Dear colleague,

Two moments of a density of states fix the two parameters of its maximum-entropy form, and they also fix the hopping and the disorder strength of an s-band chain. I infer both pairs from your numbers, carry your error bars through each inversion, and then compare what the two descriptions predict for the sixth moment.

## Your data

Let $\rho(E)$ be the density of states per site and spin, normalised to one, with $E$ measured from its mean, and let $\mu_n=\int E^n\rho\,dE$. The readings are made up for this exercise and rounded as data are:

| Moment | Value | Standard deviation |
|---|---|---|
| $\mu_2$ | 2.78 eV² | 0.03 eV² |
| $\mu_4$ | 12.7 eV⁴ | 0.3 eV⁴ |

I take the two errors to have zero mean and the correlation coefficient $r$ = 0.9. To remove the units I put $x=E/E_0$ with $E_0$ = 1 eV, so that the density becomes $p(x)=E_0\,\rho(E_0x)$ and the data become $a_k=\mu_k/E_0^k$, with standard deviations $\sigma_k$. Vectors and matrices carry the indices $k=2,4$. The covariance matrix of the errors $\delta a$ is

$$\Sigma=\begin{pmatrix}\sigma_2^2& r\sigma_2\sigma_4\\ r\sigma_2\sigma_4&\sigma_4^2\end{pmatrix}.$$

Every error bar below is one standard deviation, propagated to first order in $\delta a$. If a derived quantity responds as $\delta Q=g\cdot\delta a$, squaring and averaging gives

$$\sigma_Q^2=g^{T}\Sigma\,g. \tag{1}$$

The kurtosis $\kappa=a_4/a_2^2$, for instance, responds as $\delta\kappa/\kappa=\delta a_4/a_4-2\,\delta a_2/a_2$, and your data give $\kappa$ = 1.643 ± 0.017.

## The entropy and its dual

Among the normalised densities on the real line with $\langle f_k\rangle=a_k$, where $f_k(x)=x^k$, I select the one that maximises

$$S[p]=-\int p\,\ln\frac{p}{m}\,dx .$$

The positive reference weight $m(x)$ is a premise of the inference. I keep it in the general formulas and choose $m=1$ for your data, which gives equal weight to equal energy intervals.

Introduce multipliers $\lambda_k$ for the moments and $\lambda_0-1$ for the norm. Setting the functional derivative to zero gives $-\ln(p/m)-\lambda_0-\lambda\cdot f=0$, and normalisation fixes $\lambda_0=\ln Z$:

$$p_\lambda(x)=\frac{m(x)\,e^{-\lambda\cdot f(x)}}{Z(\lambda)},\qquad Z(\lambda)=\int m\,e^{-\lambda\cdot f}\,dx. \tag{2}$$

For $m=1$, $Z$ is finite on the half-line $\lambda_4=0$, $\lambda_2>0$ and on the open half-plane $\lambda_4>0$. On that half-plane the factor $e^{-\lambda_4x^4}$ permits differentiation under the integral sign to any order.

To show that the stationary density is the maximum, and to find the multipliers, define the dual function

$$\Phi(\lambda)=\ln Z(\lambda)+\lambda\cdot a .$$

Let $q$ be any normalised density with your two moments, and $\lambda$ any point where $Z$ is finite. Inserting (2) in the logarithm gives

$$\int q\,\ln\frac{q}{p_\lambda}\,dx=\Phi(\lambda)-S[q]\;\ge\;0. \tag{3}$$

The inequality follows from $\ln u\ge 1-1/u$, which bounds the integral below by $\int(q-p_\lambda)\,dx=0$; equality requires $q=p_\lambda$ almost everywhere. Each trial value of $\lambda$ therefore supplies an upper bound on the entropy of every density that fits your data.

The best bound is the minimum of $\Phi$. With averages taken over $p_\lambda$, differentiation gives

$$\frac{\partial\Phi}{\partial\lambda_k}=a_k-\langle f_k\rangle,\qquad \frac{\partial^2\Phi}{\partial\lambda_j\,\partial\lambda_k}=\langle f_jf_k\rangle-\langle f_j\rangle\langle f_k\rangle\equiv C_{jk}. \tag{4}$$

The Hessian $C$ is the covariance matrix of the $f_k$ within the band, to be distinguished from the covariance $\Sigma$ of your errors. For a nonzero vector $v$, the number $v^TCv$ is the variance of $v_2x^2+v_4x^4$, and it is positive because this polynomial is not constant. Thus $\Phi$ is strictly convex on the half-plane, and a stationary point there is its unique minimum.

At that point the gradient in (4) vanishes, so $p_\lambda$ has your moments. It is then an admissible $q$ in (3) and attains the bound. Hence it is the unique density of greatest entropy, and that entropy is

$$S(a)=\min_\lambda\,\bigl[\ln Z(\lambda)+\lambda\cdot a\bigr]. \tag{5}$$

Since $C$ is invertible, the implicit function theorem makes the minimiser a smooth function of $a$. When (5) is differentiated with respect to $a_k$, the terms from the change of $\lambda$ are multiplied by the vanishing gradient of $\Phi$ and drop out. Differentiating the condition $\langle f\rangle=a$ gives $\delta a=-C\,\delta\lambda$. Together,

$$\frac{\partial S}{\partial a_k}=\lambda_k,\qquad \frac{\partial^2S}{\partial a_j\,\partial a_k}=\frac{\partial\lambda_k}{\partial a_j}=-(C^{-1})_{jk}. \tag{6}$$

So $S(a)$ is concave, and the matrix that governs the minimisation also governs the propagation of your errors.

## Finding the multipliers

A change of scale reduces the two equations to one. Put $x=sy$ with $s=\lambda_4^{-1/4}$, put $b=\lambda_2/\sqrt{\lambda_4}$, and define for even $n$

$$J_n(b)=\int_{-\infty}^{\infty}y^n\,e^{-by^2-y^4}\,dy .$$

Expand $e^{-by^2}$ and integrate term by term with $\int y^{n}e^{-y^4}dy=\tfrac12\Gamma\!\left(\tfrac{n+1}{4}\right)$. The even and the odd powers of $b$ each sum to a confluent hypergeometric function:

$$J_n(b)=\tfrac12\Gamma\!\left(\tfrac{n+1}{4}\right){}_1F_1\!\left(\tfrac{n+1}{4};\tfrac12;\tfrac{b^2}{4}\right)-\tfrac b2\,\Gamma\!\left(\tfrac{n+3}{4}\right){}_1F_1\!\left(\tfrac{n+3}{4};\tfrac32;\tfrac{b^2}{4}\right).$$

Then $Z=sJ_0$, and the moments of $p_\lambda$ are $M_n=s^nJ_n/J_0$. The conditions $M_2=a_2$ and $M_4=a_4$ become

$$\frac{J_4J_0}{J_2^2}=\kappa,\qquad s^2=a_2\,\frac{J_0}{J_2},\qquad \lambda_2=\frac{b}{s^2},\qquad \lambda_4=\frac1{s^4}. \tag{7}$$

The kurtosis fixes the shape $b$, and the second moment then fixes the scale $s$.

The first equation has a root for every $1<\kappa<3$. As $b\to+\infty$ the weight, written in the variable $y\sqrt b$, tends to a Gaussian, and the left side tends to 3. As $b\to-\infty$ the weight, proportional to $e^{-(y^2+b/2)^2}$, concentrates about $y^2=-b/2$ with a bounded spread in $y^2$, and the left side tends to 1. Continuity supplies each value in between, and strict convexity of $\Phi$ makes the root unique.

For the converse, integrate the derivative of $x^{n+1}p_\lambda$ over the line. The boundary terms vanish, leaving

$$(n+1)\,M_n=2\lambda_2M_{n+2}+4\lambda_4M_{n+4}. \tag{8}$$

Eliminating $\lambda_2$ between the cases $n=0$ and $n=2$ gives

$$3M_2^2-M_4=4\lambda_4\,(M_2M_6-M_4^2).$$

The bracket is positive by the Cauchy–Schwarz inequality, so $\lambda_4>0$ implies $\kappa<3$, while the positive variance of $x^2$ implies $\kappa>1$. A minimum with $\lambda_4>0$ therefore exists precisely when $1<\kappa<3$.

Your kurtosis lies in this range. Solving (7) gives $b$ = −1.733 and $s$ = 1.946, and from these

$$\lambda_2=-0.4578,\qquad \lambda_4=0.06979,\qquad Z=8.469.$$

The entropy from (5) is $S$ = 1.750. The trial point $\lambda_2=1/(2a_2)$, $\lambda_4=0$, a Gaussian with your second moment, gives the upper bound $\tfrac12\ln(2\pi e\,a_2)$ = 1.930, which lies above it as (3) demands.

## How your errors reach the multipliers

Equation (8) generates the higher moments from the data and the multipliers without further integration: $M_6$ = 71.53, $M_8$ = 462.1 and $M_{10}$ = 3309. The Hessian is

$$C=\begin{pmatrix}a_4-a_2^2&M_6-a_2a_4\\ M_6-a_2a_4&M_8-a_4^2\end{pmatrix}=\begin{pmatrix}4.972&36.22\\ 36.22&300.8\end{pmatrix}.$$

By (6), $\delta\lambda=-C^{-1}\delta a$, or in components

$$\delta\lambda_2=-\frac{C_{44}\,\delta a_2-C_{24}\,\delta a_4}{\det C},\qquad \delta\lambda_4=-\frac{C_{22}\,\delta a_4-C_{24}\,\delta a_2}{\det C}.$$

Averaging the products of these gives the covariance matrix of the multipliers,

$$\Sigma_\lambda=C^{-1}\,\Sigma\,C^{-1}. \tag{9}$$

The result for your data is

$$\lambda_2=-0.458\pm0.026,\qquad \lambda_4=0.0698\pm0.0038,$$

with a correlation coefficient of -0.98 between the two. Because $C_{24}$ is positive, errors of equal sign in $a_2$ and $a_4$ oppose each other in both components, so your positive $r$ reduces both variances. With $r$ set to zero the two error bars would grow to 0.077 and 0.0101. I therefore need the correlation from you along with the standard deviations.

The entropy responds as $\delta S=\lambda\cdot\delta a$, so (1) applies with $g=\lambda$ and needs no matrix inversion. It gives $S$ = 1.7501 ± 0.0105.

An error in the calibration of your energy axis can be followed in closed form. Stretching the axis by a factor $1+\eta$ produces $\delta a_k=k\eta\,a_k$ to first order. The case $n=0$ of (8) then gives

$$\delta S=\eta\,(2\lambda_2a_2+4\lambda_4a_4)=\eta .$$

The cases $n=0,2,4$ together show that $C$ maps the vector $(2\lambda_2,4\lambda_4)$ to $(2a_2,4a_4)$, so $\delta\lambda_k=-k\eta\,\lambda_k$. Such an error changes the scale $s$ by the fraction $\eta$ and leaves the shape $b$ unchanged.

## How they reach the density of states

From (2) and (4), $\delta\ln Z=-a\cdot\delta\lambda$. The density at a fixed energy therefore responds as

$$\delta\ln p_\lambda(x)=-(f(x)-a)\cdot\delta\lambda=(f(x)-a)^TC^{-1}\delta a. \tag{10}$$

Its relative variance is $(f-a)^T\Sigma_\lambda(f-a)$. The reconstructed density is even in $E$, so it has the required zero mean, and I list it for non-negative energies:

| $E$ (eV) | $\rho$ (eV⁻¹) | Relative error (%) |
|---|---|---|
| 0 | 0.118 | 2.8 |
| 1 | 0.174 | 1.0 |
| 2 | 0.241 | 2.0 |
| 3 | 0.0255 | 10.7 |

Since $\lambda_2$ is negative, the density has a local minimum at the band centre and two maxima at $\pm E_p$, where

$$E_p=E_0\sqrt{-\frac{\lambda_2}{2\lambda_4}},\qquad \frac{\delta E_p}{E_p}=\frac12\left(\frac{\delta\lambda_2}{\lambda_2}-\frac{\delta\lambda_4}{\lambda_4}\right).$$

With (9) this gives $E_p$ = 1.811 ± 0.011 eV.

Multiplying (10) by $p_\lambda\,\varphi(x)$ and integrating gives the response of the average of any polynomial $\varphi$:

$$\delta\langle\varphi\rangle=\sum_{j,k}\bigl(\langle\varphi f_j\rangle-\langle\varphi\rangle a_j\bigr)(C^{-1})_{jk}\,\delta a_k. \tag{11}$$

## The chain behind the moments

As the microscopic model I assume an infinite chain with one orthonormal s orbital per site and the Hamiltonian $H=T+U$, where

$$T=-t\sum_j\bigl(|j\rangle\langle j+1|+|j+1\rangle\langle j|\bigr),\qquad U=\sum_j\varepsilon_j\,|j\rangle\langle j| .$$

The site energies $\varepsilon_j$ are independent Gaussian variables of mean zero and variance $w^2$, so their fourth and sixth moments are $3w^4$ and $15w^6$. The unknowns are $t>0$ and $w\ge0$, and the values I obtain for them belong to this model.

The moment $\mu_n$ of the disorder-averaged density of states is the average of $\langle0|H^n|0\rangle$. By translation invariance it equals an averaged trace per site, so the factors in a product of $T$ and $U$ may be shifted cyclically. Products with an odd number of factors $U$ average to zero. Counting closed walks gives $\langle0|T^{2n}|0\rangle=\binom{2n}{n}t^{2n}$.

In $H^4$ there are six products with two factors of each kind. Four are cyclic shifts of $U^2T^2$ and contribute $2t^2w^2$ each. The other two are shifts of $UTUT$, which contain $\varepsilon_0\varepsilon_{\pm1}$ and average to zero. Thus

$$\mu_2=2t^2+w^2,\qquad \mu_4=6t^4+8t^2w^2+3w^4 .$$

These combine to $\mu_4-\mu_2^2=2(t^2+w^2)^2$. Writing $D=t^2+w^2$, the inversion is

$$D=\sqrt{\frac{\mu_4-\mu_2^2}{2}},\qquad t^2=\mu_2-D,\qquad w^2=2D-\mu_2. \tag{12}$$

The conditions $t^2>0$ and $w^2\ge0$ amount to $\tfrac32\le\kappa<3$, with the lower end belonging to the ordered chain. Every chain of this model thus has a maximum-entropy density of the form (2), and your kurtosis admits a solution with nonzero disorder.

Differentiating (12) gives

$$\delta D=\frac{\delta\mu_4-2\mu_2\,\delta\mu_2}{4D},\qquad \delta t=\frac{\delta\mu_2-\delta D}{2t},\qquad \delta w=\frac{2\,\delta D-\delta\mu_2}{2w},$$

where the last formula requires $w>0$. With $\delta\mu_k=E_0^k\,\delta a_k$ and (1), your data yield

$$t=1.097\pm0.011\ \text{eV},\qquad w=0.611\pm0.034\ \text{eV}.$$

The relative error is 1.0% for the hopping and 5.6% for the disorder. The ordered chain has its band edges at $\pm2t$. If you identified the maxima $\pm E_p$ with those edges, you would obtain a hopping of 0.906 eV, which falls below the value from (12) by more than ten of its standard deviations.

How tightly do your data fix the maximum-entropy density, and where does its maximum lie relative to $2t$? The plot shows $\rho$ for your two moments at non-negative energies, with the curves one standard deviation above and below it from (10) at $r$ = 0.9, and the Gaussian with your second moment. The error band is narrow compared with the distance from the Gaussian, and the density rises from its dip at the band centre to a maximum at $E_p$ = 1.81 eV, below the edge $2t$ = 2.19 eV of an ordered chain with the hopping from (12).

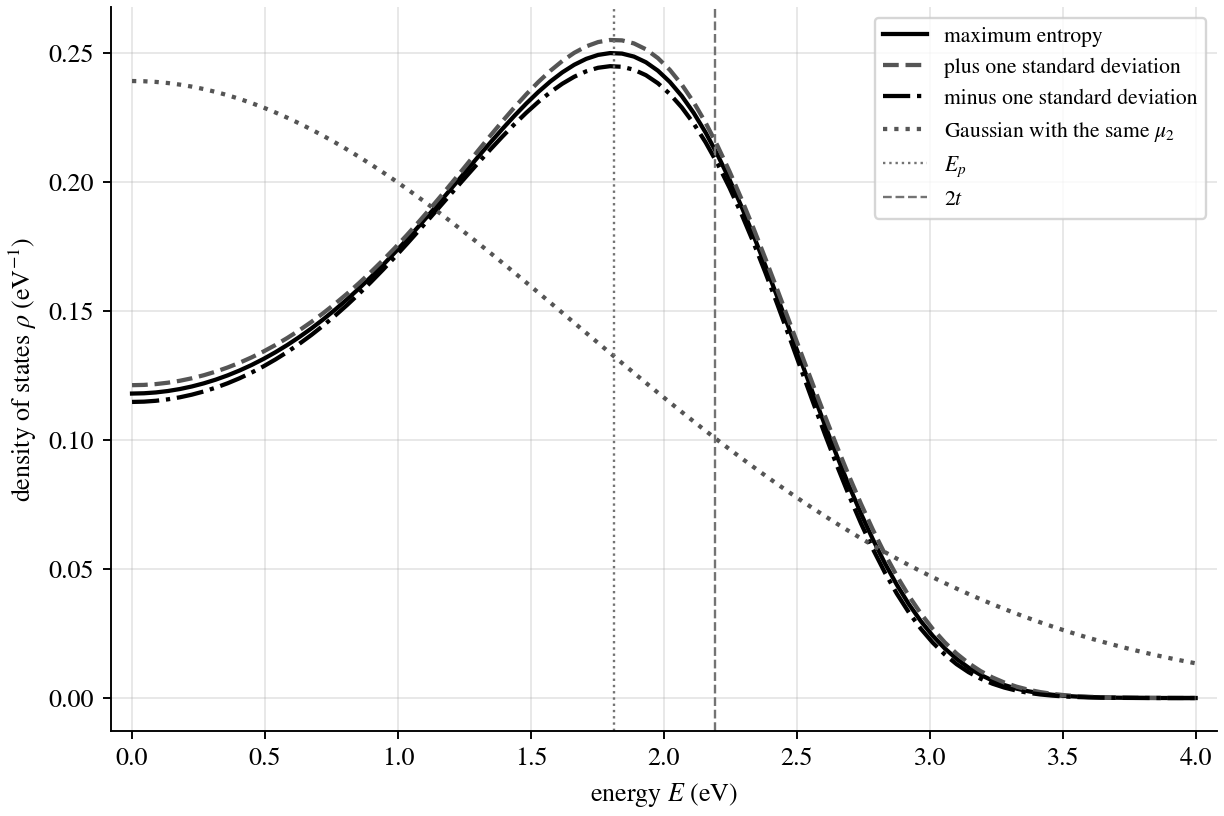

## The sixth moment as a test

The same counting for $H^6$ gives these contributions:

| Product | Distinct cyclic shifts | Average of each |
|---|---|---|
| $T^6$ | 1 | $20t^6$ |
| $U^2T^4$ | 6 | $6t^4w^2$ |
| $UT^2UT^2$ | 3 | $4t^4w^2$ |
| $U^4T^2$ | 6 | $6t^2w^4$ |
| $U^2TU^2T$ | 3 | $2t^2w^4$ |
| $U^6$ | 1 | $15w^6$ |

The shifts of $UTUT^3$ and $U^3TUT$ contain odd powers of the energies of two different sites and average to zero. Adding the rest and using (12),

$$\mu_6^{\rm chain}=20t^6+48t^4w^2+42t^2w^4+15w^6=28D^3-24\mu_2D^2+12\mu_2^2D-\mu_2^3 .$$

Its response to your errors is

$$\delta\mu_6^{\rm chain}=(84D^2-48\mu_2D+12\mu_2^2)\,\delta D-(24D^2-24\mu_2D+3\mu_2^2)\,\delta\mu_2 ,$$

and the chain predicts 68.6 ± 2.9 eV⁶. The maximum-entropy density predicts $E_0^6M_6$ = 71.5 ± 2.8 eV⁶, with the error from (11) for $\varphi=x^6$.

These two error bars overlap, but both stem from the same $\delta a$. The error of the difference follows from (1) with the difference of the two gradients as $g$, and the result is

$$E_0^6M_6-\mu_6^{\rm chain}=2.91\pm0.20\ \text{eV}^6 .$$

The difference exceeds five standard deviations. The chain and the maximum-entropy density thus share your two moments and are nevertheless different distributions. The error bars in my table of $\rho$ measure the response of $p_\lambda$ to your errors and do not include its distance from the density of states of the chain.

To test either description, measure $a_6=\mu_6/E_0^6$ as well, together with its standard deviation $\sigma_6$ and the covariances $c_k$ of its error with $\delta a_k$. Let $g$ be the gradient of the predicted $a_6$ with respect to $(a_2,a_4)$. If that description is correct, the residual between measurement and prediction is $\delta a_6-g\cdot\delta a$, with zero mean and variance $\sigma_6^2-2\,g\cdot c+g^T\Sigma\,g$.